**Growth law of a lithium-drifted compensated region**

Result. A p-type semiconductor is compensated by lithium drifting in from a surface source under a constant reverse voltage V. With the whole voltage V taken to lie across the compensated layer, its width W obeys

W² = W₀² + 2 μ V t,

where W₀ is the width at t = 0 and μ is the mobility of the lithium ions. The acceptor density does not appear.

**1. Premises and conventions**

The x axis points from the lithium source at x = 0 into the p-type material. The field E is positive along +x, and q > 0 is the elementary charge.

(a) The problem is one-dimensional. The acceptors are fixed, fully ionised and of uniform density N_A.

(b) Lithium is a mobile donor of charge +q with density N(x,t) and constant mobility μ. It forms no pairs or precipitates.

(c) In the region with field, the charge of electrons and holes is left out. Beyond this region the p-type material is neutral and has E = 0. The slab is thick enough to contain such a neutral part.

(d) V is the total potential drop from x = 0 to the neutral p-type part. It is positive and constant. Any drop inside the source is left out.

(e) The source is ample: it keeps N = N_A at x = 0 and delivers whatever flux this requires.

(f) At t = 0 the lithium density is N_A for 0 < x < W₀ and zero for x > W₀, with W₀ > 0.

(g) Lithium moves by drift. Diffusive smearing of the front is left out. Inside a layer of uniform N the diffusive flux −D ∂N/∂x vanishes in any case.

**2. Why the layer stays compensated**

Conservation of lithium and Gauss's law, with permittivity ε, read

∂N/∂t + ∂(μNE)/∂x = 0,
∂E/∂x = q(N − N_A)/ε.

Follow one ion, which moves with dx/dt = μE. The density along its path changes at the rate

dN/dt = ∂N/∂t + μE ∂N/∂x = −μN ∂E/∂x.

Insert Gauss's law:

dN/dt = −(qμ/ε) N (N − N_A).

For a starting density N_i > 0 the solution is

N = N_A / [1 + (N_A/N_i − 1) exp(−t/τ)], τ = ε/(qμN_A).

An excess of lithium thus decays and a deficit fills up, both towards N = N_A. An ion that starts or enters at N = N_A keeps that density around it.

By (e) and (f), every ion in the layer has N = N_A. The material ahead of the foremost ions contains no lithium. The compensated layer is therefore 0 < x < W(t), and its edge W moves with the foremost ions.

**3. Field and voltage**

Inside the layer N = N_A, so ∂E/∂x = 0 and the field has one value E₀(t).

Ahead of the edge N = 0, so ∂E/∂x = −qN_A/ε. There is no sheet charge at x = W, so E is continuous there. Hence

E = E₀ [1 − (x − W)/d] for W < x < W + d, with d = εE₀/(qN_A).

The field reaches zero at x = W + d, where the neutral material begins. Integrating E over both regions gives

V = E₀W + E₀d/2.

The first term is the drop across the compensated layer. The second is the drop across the depleted edge.

**4. Motion of the edge**

The foremost ions move with velocity μE₀:

dW/dt = μE₀.

The lithium balance gives the same equation. In a time dt the flux μN_AE₀ brings in μN_AE₀ dt ions per area. Extending the layer by dW takes N_A dW ions per area. Equating the two gives

N_A dW = μN_AE₀ dt,

and N_A cancels. A higher acceptor density needs more lithium per unit of new width, but at the same field E₀ the compensated layer also carries a larger flux in the same proportion.

**5. Growth law**

Now take the whole voltage to lie across the compensated layer, which means leaving out E₀d/2. Then E₀ = V/W and

dW/dt = μV/W.

Separate the variables and integrate from W₀ at time 0 to W at time t:

∫ W dW = μV ∫ dt,
(W² − W₀²)/2 = μVt,

W² = W₀² + 2μVt.

Consequences:

- The time to reach width W is t = (W² − W₀²)/(2μV).
- The growth rate μV/W falls as 1/W, because the same voltage is spread over a wider layer.
- The lithium taken up per area, N_A(W − W₀), is proportional to N_A, although W(t) is not affected by it.

**6. Error from the depleted edge**

Keep the term E₀d/2 and call the resulting width W_e, with W_e = W₀ at t = 0. Define

b² = 2εV/(qN_A).

Setting W_e = 0 in the voltage equation gives d = b, so b is the depletion width of the uncompensated material at the voltage V. With d = εE₀/(qN_A) the voltage equation becomes

(b²/4) E₀²/V + W_eE₀ − V = 0.

Its positive root is given by

½E₀ = V / [W_e + √(W_e² + b²)].

Insert this in dW_e/dt = μE₀ and separate:

[W_e + √(W_e² + b²)] dW_e = 2μV dt.

Integration gives G(W_e) − G(W₀) = 2μVt, where

G(w) = ½ [w² + w√(w² + b²) + b² arsinh(w/b)].

To compare this with the law of section 5, use the bounds

w ≤ √(w² + b²) ≤ w + b²/(2w).

The upper one holds because the square of its right side exceeds w² + b² by b⁴/(4w²). Add w to each part and integrate from W₀ to W_e:

W_e² − W₀² ≤ 2μVt ≤ W_e² − W₀² + (b²/2) ln(W_e/W₀).

Since 2μVt = W² − W₀², and since the left inequality gives W_e ≤ W,

0 ≤ W² − W_e² ≤ (b²/2) ln(W/W₀).

Divide by W² and set r = W/W₀ ≥ 1:

0 ≤ (W² − W_e²)/W² ≤ [b²/(2W₀²)] (ln r)/r².

The derivative of (ln r)/r² is (1 − 2 ln r)/r³. The maximum therefore lies at r = √e, with e Euler's number, and equals 1/(2e). At every time,

0 ≤ (W² − W_e²)/W² ≤ b²/(4eW₀²).

The right side tends to zero as b/W₀ → 0. The law of section 5 is thus the limit of a layer that starts much wider than b. The acceptor density enters through b² ∝ 1/N_A, hence through this edge correction alone within the premises.

**7. Illustration: germanium drifted at 40 °C and 500 V**

The model detector has an assumed acceptor density N_A = 10¹⁴ cm⁻³ and an assumed lithium diffusion coefficient D = 1.5 × 10⁻¹¹ cm²/s at the drift temperature. The initial width is W₀ = 1 mm and the drift lasts 20 days. The total drop V is set to 500 V. The relative permittivity is 16.2 (compiled value at 300 K, Ioffe Institute), assumed to hold at the drift temperature too.

For dilute ions the Nernst–Einstein relation gives, with k Boltzmann's constant and T the absolute temperature,

μ = qD/(kT) = 5.56 × 10⁻¹⁰ cm²/(V s).

The growth law then gives

2μVt = 96.1 mm²,
W = √(W₀² + 2μVt) = 9.85 mm.

At the end the edge advances at μV/W = 0.244 mm per day. The lithium taken up is N_A(W − W₀) = 8.85 × 10¹³ cm⁻².

The drift time t is varied from 0 to 20 days, and the width W from the growth law is plotted for total drops V of 125, 250 and 500 V, with W₀ = 1 mm, the temperature of 40 °C and the assumed D held fixed. Each curve rises steeply at first and then flattens, as the same voltage is spread over a wider layer. A higher voltage gives a wider layer at every time after the start.

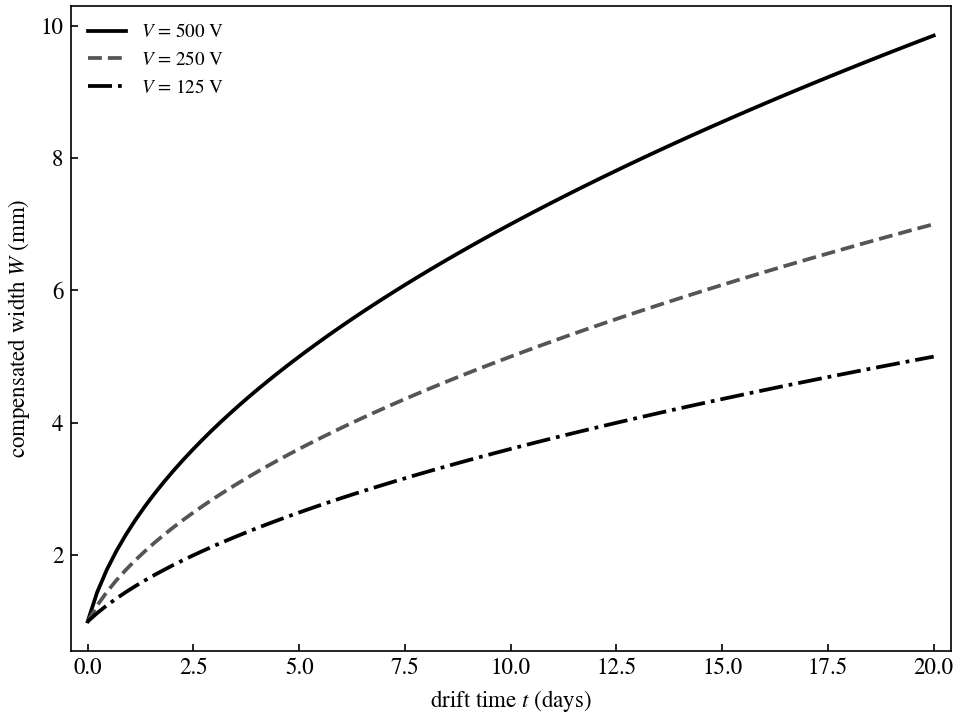

Checks on the premises within the model:

- The relaxation time of section 2 is τ = 161 s, less than a thousandth of the drift time.
- The uncompensated depletion width is b = 94.6 μm. The bound of section 6 limits the relative error of W² to 8.2 × 10⁻⁴.
- Solving G(W_e) − G(W₀) = 2μVt gives a width W_e smaller than W by 0.52 μm.
- With N_A ten times as large, this difference becomes 0.052 μm, while W from the growth law is unchanged.

These results belong to the model, since each rests on the assumed D, the assumed N_A or both. For the stated inputs, the compensated layer grows from 1 mm to 9.85 mm in 20 days.